We compare two simple substitutes for the thermal weight in the static structure factor of an ideal electron gas at half the Fermi temperature. With $\chi_0$ the density response and $n$ the density, the absorption spectrum $A(q,\omega)=-\operatorname{Im}\chi_0/(\pi n)$ gives $S_0(q)=\int_0^\infty W A\,d\omega$, where the exact weight is $W=\coth(\omega/2T)$. The classical substitute is $W=2T/\omega$. Rotating the frequency integral onto the imaginary axis, as one does at $T=0$, amounts to $W=1$.

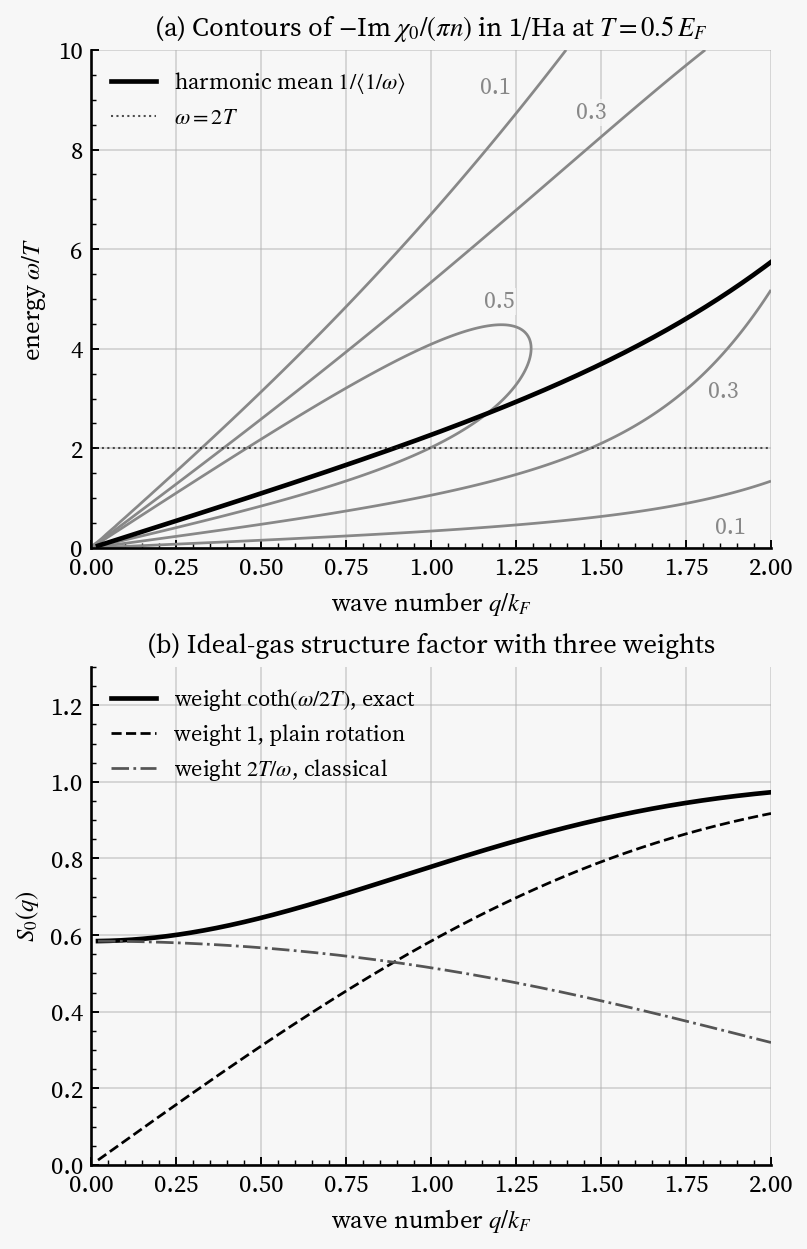

**Figure 1.** Ideal electron gas, $r_s=2$ bohr, $T=0.5E_F$, calculated from the finite-temperature $\chi_0$ ($\hbar=k_B=1$). (a) Contours of $A(q,\omega)$ (grey); harmonic mean energy $\omega_h=1/\langle1/\omega\rangle$, averaged with weight $A$ at fixed $q$ (thick); $\omega=2T$ (dotted). (b) $S_0(q)$ from the same spectrum with the exact (solid), unit (dashed) and classical (dash-dotted) weights.

The classical weight is accurate at long wavelengths, where the spectrum in (a) sinks well below the dotted line. Its limit in (b) stays far below 1, the value for a classical ideal gas, because Pauli blocking remains in $A$; only the weight is classical. The unit weight improves towards short wavelengths, and at $q=2k_F$ it is low by only about 0.05.

The ratio of the two approximations is $S_{\rm class}/S_{\rm unit}=2T/\omega_h$. At $q=2k_F$, panel (a) gives $2/5.7\approx0.35$, matching $0.32/0.92$ from (b). The preference therefore changes where the thick line meets the dotted one, directly above the crossing in (b). At that wave number both approximations miss nearly 30% of $S_0$, so the exact weight is needed there.

Since $\coth x$ exceeds both $1$ and $1/x$ for all $x>0$, and $A\ge0$, both approximations are lower bounds. The higher of the two broken curves is thus always the better one, and choosing it does not require the solid curve.